**Can a photoemission bandwidth give me the hole mass for my optical data?**

Roughly, but check the curvature before you use it to get a carrier density. Here is a calculated example: independent electrons in a one-dimensional model crystal with a cosine potential and lattice constant $a=7.5$ bohr.

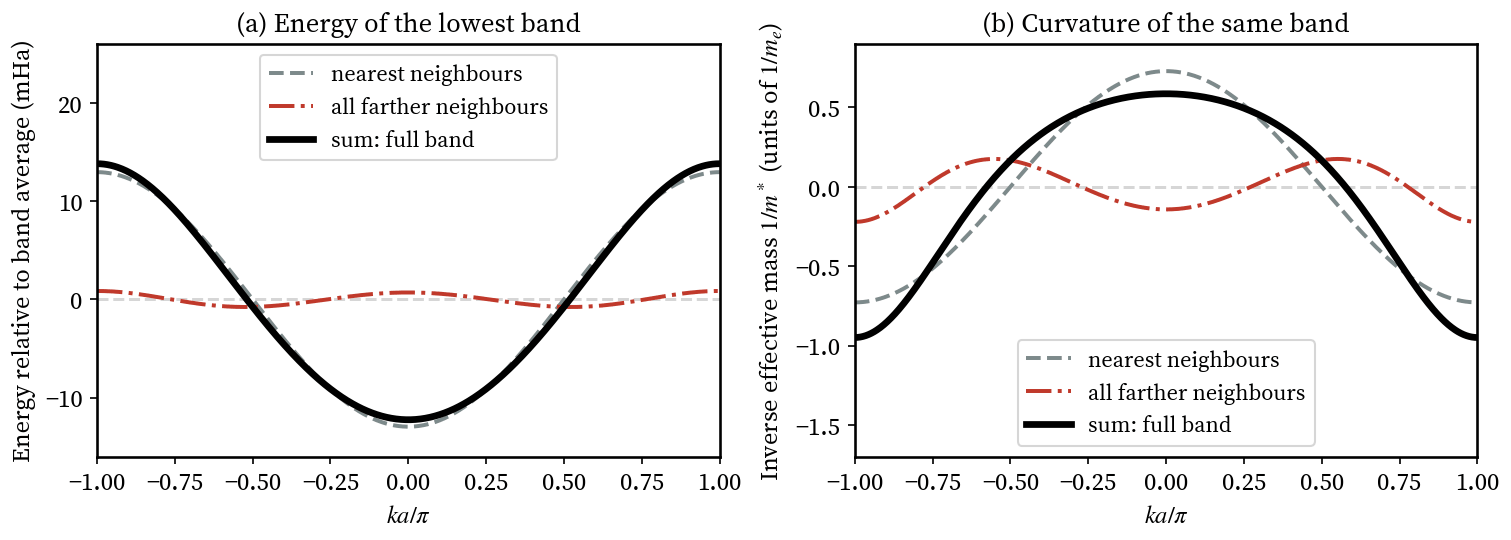

Photoemission from a nearly full band gives the height of the black curve in (a), bottom to top: $W\approx26$ mHa. If only nearest neighbours mattered, the inverse mass at either band edge would have magnitude $Wa^2/2$ in atomic units:

$$0.026\times7.5^2/2\approx0.73,$$

or a mass of about $1.4\,m_e$.

Your holes sit at the top of the band, so now read the black curve in (b) at $ka/\pi=1$. Drop the sign and take the reciprocal: that is the hole mass. The Drude weight measures hole density divided by this mass, so using $1.4\,m_e$ overestimates the density by the factor (your reading)/0.73.

The red curves show why. Second-neighbour hopping raises the bottom and the top of the band equally, so it drops out of $W$. Curvature, though, multiplies the $n$th-neighbour term by $n^2$, and red is negative at both places in (b). That makes holes lighter and electrons at the bottom heavier than the width suggests.